# The contact angle of a solder drop from its height

Five Sn-58Bi balls of diameter $D_i$ are melted on flat copper, and a gauge reads the height $y_i$ of each molten drop. The values below were made for this exercise and are rounded to whole micrometres.

| Drop | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| $D_i$ (µm) | 200 | 300 | 400 | 500 | 600 |
| $y_i$ (µm) | 89 | 124 | 164 | 199 | 241 |

Find the contact angle $\theta$, the spread factor $S$ and the unknown zero offset $b$ of the gauge, each with its uncertainty. At every prompt, answer before reading on.

The model has these premises:

- Each drop is axisymmetric and at rest, with uniform surface tension, and gravity is omitted.
- All drops share one angle, measured through the liquid, with $0<\theta<\pi$.
- Each drop has the volume of its ball, and the diameters carry no error. Step 5 relaxes the volume condition.
- A reading is the true height plus $b$ plus an independent Gaussian error of zero mean and assumed standard deviation $\sigma$ = 2 µm, rounding included.

## 1. From angle to height

Without gravity the pressure in the drop is uniform. The Young–Laplace law then requires constant mean curvature, so the drop is a spherical cap, of radius $R$ and height $H=R(1-\cos\theta)$. The spread factor is defined as $S=(D-H)/D$, where $D$ is the diameter of the sphere of equal volume.

> **Predict:** does $S$ change if the volume is doubled?

At depth $z$ below the apex, the cross-section has area $\pi(2Rz-z^2)$. Hence

$$V=\pi\int_0^H(2Rz-z^2)\,dz=\frac{\pi R^3}{3}(1-\cos\theta)^2(2+\cos\theta).$$

Setting $V=\pi D^3/6$ gives $D^3=2R^3(1-\cos\theta)^2(2+\cos\theta)$. The radius cancels in the ratio $k=H/D$:

$$k=\left[\frac{1-\cos\theta}{2(2+\cos\theta)}\right]^{1/3},\qquad S=1-k.$$

The spread factor is therefore independent of volume.

## 2. From height to angle

> **Predict:** can two angles give the same $k$?

Logarithmic differentiation gives

$$\frac{d\ln k}{d\theta}=\frac13\left[\frac{\sin\theta}{1-\cos\theta}+\frac{\sin\theta}{2+\cos\theta}\right]=\frac1G,\qquad G=(2+\cos\theta)\tan\frac{\theta}{2}.$$

Since $G>0$, $k$ rises monotonically from 0 to 1 and the angle is unique. Solving $2k^3(2+\cos\theta)=1-\cos\theta$ yields

$$\cos\theta=\frac{1-4k^3}{1+2k^3}.$$

Inserting $k=y_i/D_i$ gives 56.6° for the smallest drop and 49.0° for the largest.

> **Predict:** which sign of $b$ explains this difference?

Apart from the random error, $y_i/D_i=k+b/D_i$. A positive offset raises the apparent angle, and raises it most for the smallest drop.

## 3. Separating angle from offset

The readings obey $y_i=kD_i+b+e_i$, with random errors $e_i$. Let bars denote means over the five drops and hats denote estimates. Minimising $\sum_i(y_i-kD_i-b)^2$ gives

$$\hat k=\sum_i w_iy_i,\qquad \hat b=\bar y-\hat k\bar D,$$

where

$$w_i=\frac{D_i-\bar D}{Q},\qquad Q=\sum_i(D_i-\bar D)^2.$$

Here $\bar D$ = 400 µm, $\bar y$ = 163.4 µm and $Q$ = 1.00 × 10⁵ µm². Thus $\hat k$ = 0.379 and $\hat b$ = 11.8 µm, so that $S$ = 0.621 and $\theta$ = 45.1°.

The sum of squared residuals divided by $\sigma^2$ is $\chi^2$ = 3.3. With three degrees of freedom, its expectation is 3 and its standard deviation is $\sqrt6$, so the readings are consistent with a single angle.

All five apparent angles lie above the fitted $\theta$ = 45.1°, and the smallest drop lies farthest from it. The points are the angles that step 2 gives for the uncorrected ratios $y_i/D_i$, plotted against ball diameter, and the curve is the angle for the ratio $\hat k+\hat b/D$ with $\hat k$ = 0.379 and $\hat b$ = 11.8 µm. The effect of the offset fades only slowly with size, so that even the largest drop, taken alone, gives an angle 3.9° above the fitted one.

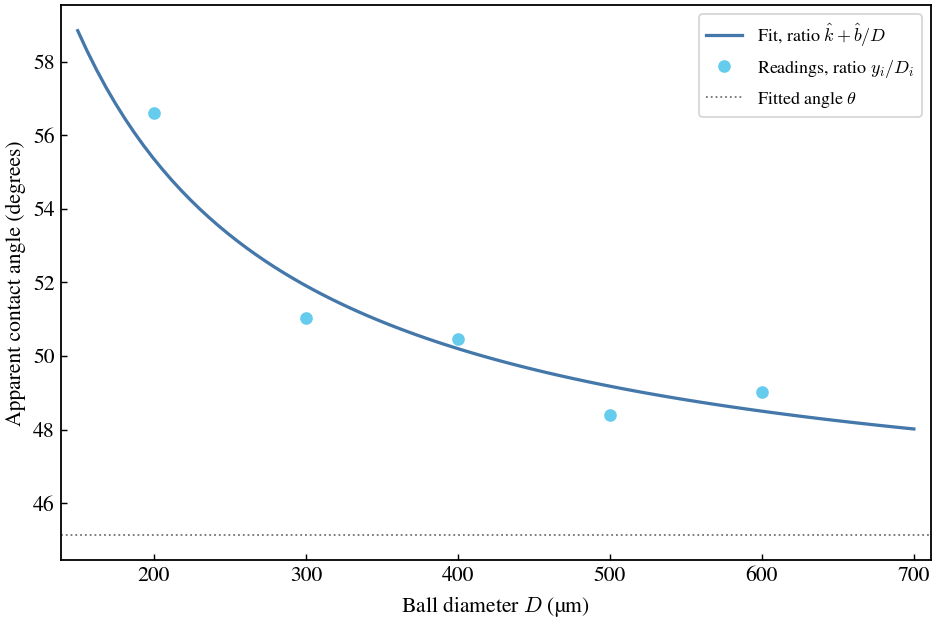

## 4. Carrying the reading errors through

> **Predict:** does the size of $b$ affect the error of the slope?

Because $\sum_i w_i=0$ and $\sum_i w_iD_i=1$, the offset drops out: $\hat k-k=\sum_i w_ie_i$. Independent variances add, and $\sum_i w_i^2=1/Q$. The covariance of $\bar y$ and $\hat k$ is $\sigma^2\sum_i w_i/5=0$. Therefore

$$\sigma_k=\frac{\sigma}{\sqrt Q},\qquad \sigma_b=\sigma\sqrt{\frac15+\frac{\bar D^2}{Q}}.$$

These give $\sigma_k$ = 0.0063 and $\sigma_b$ = 2.7 µm. The fitted offset lies more than four standard deviations above zero.

To first order, step 2 gives $\delta\theta=G\,\delta k/k$ in radians. With $G$ = 1.12 at the fitted angle, the reading errors contribute

$$\sigma_{\theta,\mathrm{read}}=G\,\frac{\sigma_k}{\hat k},$$

which is 1.08°.

## 5. An error that the residuals cannot show

Now let every drop have $1+\varepsilon$ times the volume of its ball. The common fraction $\varepsilon$ is unknown and independent of the $e_i$, with zero mean and an assumed standard deviation $\sigma_\varepsilon$ = 3 %.

> **Predict:** will $\chi^2$ reveal $\varepsilon$?

Each equal-volume diameter becomes $D_i(1+\varepsilon)^{1/3}$, so the slope becomes $k(1+\varepsilon)^{1/3}$. The fit absorbs this factor and the residuals are unchanged. To first order, the inferred angle is shifted by $G\varepsilon/3$. Adding the two independent variances gives

$$\sigma_S=\sqrt{\sigma_k^2+\left(\frac{\hat k\sigma_\varepsilon}{3}\right)^2},\qquad \sigma_\theta=\frac{G\,\sigma_S}{1-S}.$$

The volume term alone contributes 0.64° to the angle. For these made-up readings and assumed errors, the model yields

- $\theta$ = 45.1° ± 1.3°,
- $S$ = 0.621 ± 0.007,
- $b$ = (11.8 ± 2.7) µm,

where each uncertainty is one standard deviation.

> **Predict:** what is gained by averaging $n$ independent series of readings with the same $\varepsilon$?

The reading contribution falls as $1/\sqrt n$, while the volume contribution stays fixed. From $n$ = 3 onward the volume contribution is the larger one, and as $n$ grows, $\sigma_\theta$ approaches 0.64°.